# Drive-enhanced attraction from quadratic electron-phonon coupling

## 1. Model: two traps, two electrons, one mode per trap

Take two identical model traps, A and B, in a gate oxide. Each holds $n=n_\uparrow+n_\downarrow=0,1,2$ electrons in one orbital and has one local vibration. One trap has the Hamiltonian

$$
H=\varepsilon n+U n_\uparrow n_\downarrow+\frac{p^2}{2M}+\frac{K}{2}(1+gn)x^2-\alpha n x .
$$

Premises and conventions:

- $K>0$ is the stiffness of the empty trap, and $\omega_0=\sqrt{K/M}$.
- $g$ is dimensionless. Stability at $n=2$ requires $g>-\tfrac12$.
- $\alpha$ is the linear (Holstein) coupling. Purely quadratic coupling means $\alpha=0$.
- There is no hopping and no interaction between the traps.
- The pump has prepared the vibrational state and is off when energies are compared.
- $N=0,1,2,\dots$ counts quanta of the oscillator belonging to the charge state present, with frequency $\omega(n)$.

The effective interaction is the second difference of the trap energies at equal $N$:

$$
U_{\rm eff}(N)=E(2,N)+E(0,N)-2E(1,N).
$$

In the pair of traps this is the energy of $(n_A,n_B)=(2,0)$ minus that of $(1,1)$, with $N$ quanta on each trap before and after. A negative contribution to $U_{\rm eff}$ is an attraction. The interaction is attractive on balance if $U_{\rm eff}<0$.

## 2. Closed-form solution

**Step 1: fix the charge.** $n_\uparrow$ and $n_\downarrow$ commute with $H$, so each charge state has its own oscillator.

**Step 2: complete the square.** With $x_n=\alpha n/[K(1+gn)]$,

$$
\frac{K}{2}(1+gn)x^2-\alpha nx=\frac{K}{2}(1+gn)(x-x_n)^2-\frac{\alpha^2n^2}{2K(1+gn)} .
$$

**Step 3: read off the levels.** The shifted oscillator has $\omega(n)=\omega_0\sqrt{1+gn}$. Hence

$$
E(n,N)=\varepsilon n+U\delta_{n,2}+\hbar\omega(n)\left(N+\tfrac12\right)-\frac{\alpha^2n^2}{2K(1+gn)} .
$$

**Step 4: take the second difference.** The $\varepsilon$ terms cancel. The static terms combine through

$$
\frac12\left[\frac{4}{1+2g}-\frac{2}{1+g}\right]=\frac{1}{(1+g)(1+2g)} .
$$

The result is

$$
\boxed{U_{\rm eff}(N)=U-\frac{\alpha^2}{K}\frac{1}{(1+g)(1+2g)}+\hbar\omega_0\left(N+\tfrac12\right)\Delta(g)}
$$

$$
\Delta(g)=1+\sqrt{1+2g}-2\sqrt{1+g}.
$$

Two limits:

- **Linear coupling, $g=0$:** $\Delta=0$ and $U_{\rm eff}=U-\alpha^2/K$. The attraction does not depend on $N$.
- **Quadratic coupling, $\alpha=0$:** $U_{\rm eff}=U+\hbar(N+\tfrac12)[\omega(2)+\omega(0)-2\omega(1)]$. Each added quantum changes $U_{\rm eff}$ by $\hbar\omega_0\Delta$.

With both couplings present, $\alpha$ changes the offset but not the slope in $N$.

## 3. Sign and size of the attraction

Multiply and divide $\Delta$ by the sum of its two positive parts, $1+\sqrt{1+2g}$ and $2\sqrt{1+g}$. The numerator becomes

$$
(1+\sqrt{1+2g})^2-4(1+g)=-(\sqrt{1+2g}-1)^2 ,
$$

so that

$$
\Delta(g)=-\frac{(\sqrt{1+2g}-1)^2}{1+\sqrt{1+2g}+2\sqrt{1+g}} .
$$

Thus $\Delta<0$ for every $g>-\tfrac12$ except $g=0$. Stiffening ($g>0$) and softening ($g<0$) both give attraction, because the square root is concave in $n$.

For small $g$, expand the square roots:

$$
\Delta(g)=-\frac{g^2}{4}+\frac{3g^3}{8}+O(g^4).
$$

At $\alpha=0$ the leading form is therefore

$$
U_{\rm eff}(N)\simeq U-\left(N+\tfrac12\right)\frac{\hbar\omega_0g^2}{4}.
$$

The first-order terms cancel: they shift the energy in proportion to $n$, which a second difference removes.

An integral form fixes the side on which the leading term errs. Treat $n$ as a continuous variable $s$ and integrate the second derivative of $\sqrt{1+gs}$ by parts:

$$
\Delta(g)=-\frac{g^2}{4}\int_0^2\frac{1-|s-1|}{(1+gs)^{3/2}}\,ds .
$$

The weight $1-|s-1|$ has unit area. For $g>0$ the factor $(1+gs)^{-3/2}$ is below 1 inside the interval, so the leading term overestimates the attraction. For $g<0$ it is above 1, and the leading term underestimates it.

## 4. Numbers for the model traps

Assumed parameters: $\hbar\omega_0=$ 100 meV, $g=$ 0.4, $U=$ 10 meV and, where linear coupling is present, $\alpha^2/K=$ 5 meV. All energies below are results of this model.

The relative frequencies are $\omega(1)/\omega_0=$ 1.1832 and $\omega(2)/\omega_0=$ 1.3416. They give $\Delta=$ −0.02479, so each quantum changes $U_{\rm eff}$ by −2.48 meV.

$U_{\rm eff}$ in meV:

| $N$ | quadratic, closed form | quadratic, leading order | linear ($g=0$) | both couplings |
|---|---|---|---|---|
| 0 | 8.76 | 8 | 5 | 6.78 |
| 3 | 1.32 | −4 | 5 | −0.661 |
| 4 | −1.16 | −8 | 5 | −3.14 |
| 8 | −11.1 | −24 | 5 | −13.1 |

For $\alpha=0$, setting $U_{\rm eff}=0$ gives the threshold

$$
N_c=\frac{U}{\hbar\omega_0|\Delta|}-\frac12 .
$$

Here $N_c=$ 3.53. The quadratic-only interaction is repulsive at $N=3$ and attractive at $N=4$. The leading form puts the threshold at 2, which is too low because it overestimates the attraction for $g>0$.

The ratio of the closed form to the leading form, $-4\Delta/g^2$, shows the approach to small $g$:

| $g$ | $-4\Delta/g^2$ |
|---|---|
| 0.4 | 0.620 |
| 0.1 | 0.869 |
| 0.02 | 0.971 |
| −0.2 | 1.43 |

The series gives this ratio as $1-\tfrac32g+O(g^2)$. It tends to 1 from below for stiffening and from above for softening.

$g$ varies along the horizontal axis of the plot, which shows $U_{\rm eff}$ at $N=0$ and $N=4$ for $\alpha=0$, with $\hbar\omega_0=$ 100 meV and $U=$ 10 meV held fixed. Both signs of $g$ lower $U_{\rm eff}$, and at $N=4$ it becomes negative on either side once $|g|$ is large enough. The leading form for $N=4$ lies below the closed form for stiffening and above it for softening.

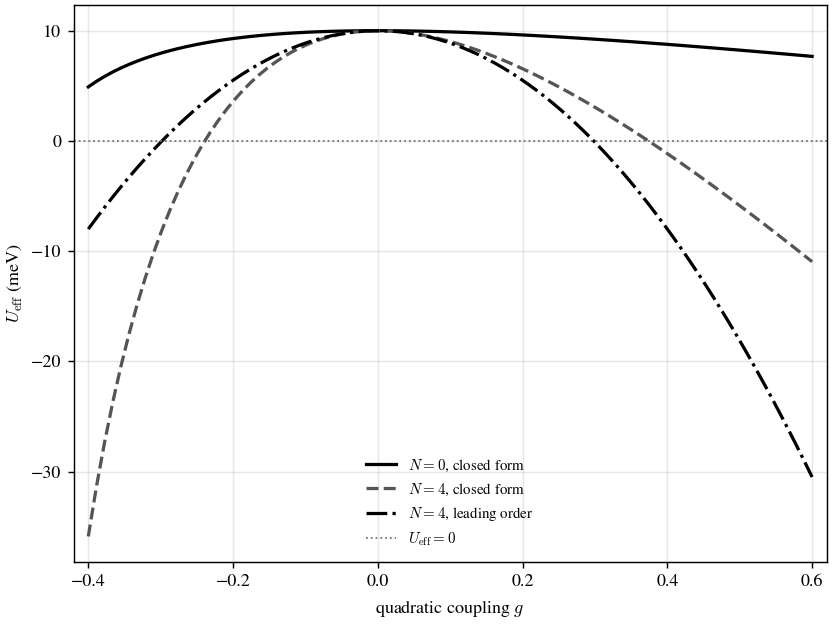

## 5. Comparison with the general statement

For any number of isolated traps, the energy of each trap at fixed $N$ takes three values, at $n=0,1,2$. Since $n(n-1)/2=n_\uparrow n_\downarrow$, a quadratic polynomial in $n$ reproduces all three:

$$
E(n,N)=E(0,N)+n\,[E(1,N)-E(0,N)]+U_{\rm eff}(N)\,n_\uparrow n_\downarrow .
$$

At $n=2$ the right side is $E(0,N)+2[E(1,N)-E(0,N)]+U_{\rm eff}(N)=E(2,N)$, as required. The second difference found for two traps is therefore the Hubbard interaction of the whole array. The pump also shifts the orbital energy, through the coefficient of $n$.

**Mixed vibrational states.** Let every charge state have the same probabilities $P_N$, with mean $\bar N=\sum_N N P_N$. The levels are linear in $N$, so the average of $U_{\rm eff}$ follows by replacing $N$ with $\bar N$.

## 6. What must be held equal

**Unequal pumping.** Let trap A have $N_A$ quanta and trap B have $N_B$, with $\alpha=0$. Moving the electron from B to A at fixed quantum numbers costs

$$
C_A=U+\hbar\left(N_A+\tfrac12\right)[\omega(2)-\omega(1)]+\hbar\left(N_B+\tfrac12\right)[\omega(0)-\omega(1)] .
$$

To first order in $g$ this is $C_A\simeq U+\tfrac12 g\hbar\omega_0(N_A-N_B)$. This term is an orbital-energy difference created by the pump. The cost $C_B$ of the pair on B follows by exchanging $N_A$ and $N_B$, and the mean is

$$
\frac{C_A+C_B}{2}=U+\hbar\omega_0\,\frac{N_A+N_B+1}{2}\,\Delta(g).
$$

For $N_A=4$ and $N_B=0$ the model gives $C_A=$ 72.1 meV and $C_B=$ −64.5 meV, with mean 3.80 meV. The pair is repelled from the pumped trap and drawn to the unpumped one. The mean isolates the interaction.

**Sudden transfer.** Start from $(1,1)$ with $N$ quanta on each trap and $\alpha=0$. Move one electron from B to A so fast that the vibrational wavefunctions do not change. By the virial theorem for a harmonic oscillator,

$$
\langle x_A^2\rangle=\langle x_B^2\rangle=\frac{\hbar(N+\frac12)}{M\omega(1)} .
$$

The stiffness rises by $Kg$ on A and falls by $Kg$ on B. The mean energy changes by

$$
U+\frac{Kg}{2}\left(\langle x_A^2\rangle-\langle x_B^2\rangle\right)=U .
$$

The mean cost of the sudden transfer contains no attraction, whatever $N$ is. The old wavefunctions are not eigenstates of the new oscillators. The final state lies on average

$$
U-U_{\rm eff}(N)=\hbar\omega_0\left(N+\tfrac12\right)|\Delta(g)|
$$

above the equal-$N$ level of $(2,0)$. At $N=4$ this excess is 11.2 meV. The drive-enhanced attraction is thus a statement about levels with equal quantum numbers, not about the mean energy of a vertical transition.

## 7. Exercise

Replace the stiffening by softening with $g=$ −0.2, keeping $\alpha=0$ and the other assumed parameters. Find $U_{\rm eff}$ at $N=4$ and the threshold $N_c$.

**Solution.** Stability holds because $1+2g=$ 0.600 is positive. The closed form gives $\Delta=$ −0.01426. Therefore

- $U_{\rm eff}(4)=U+\tfrac92\hbar\omega_0\Delta=$ 3.58 meV;
- $N_c=U/(\hbar\omega_0|\Delta|)-\tfrac12=$ 6.51.

The frequency now falls with charge, yet the second difference stays negative and each added quantum still lowers $U_{\rm eff}$.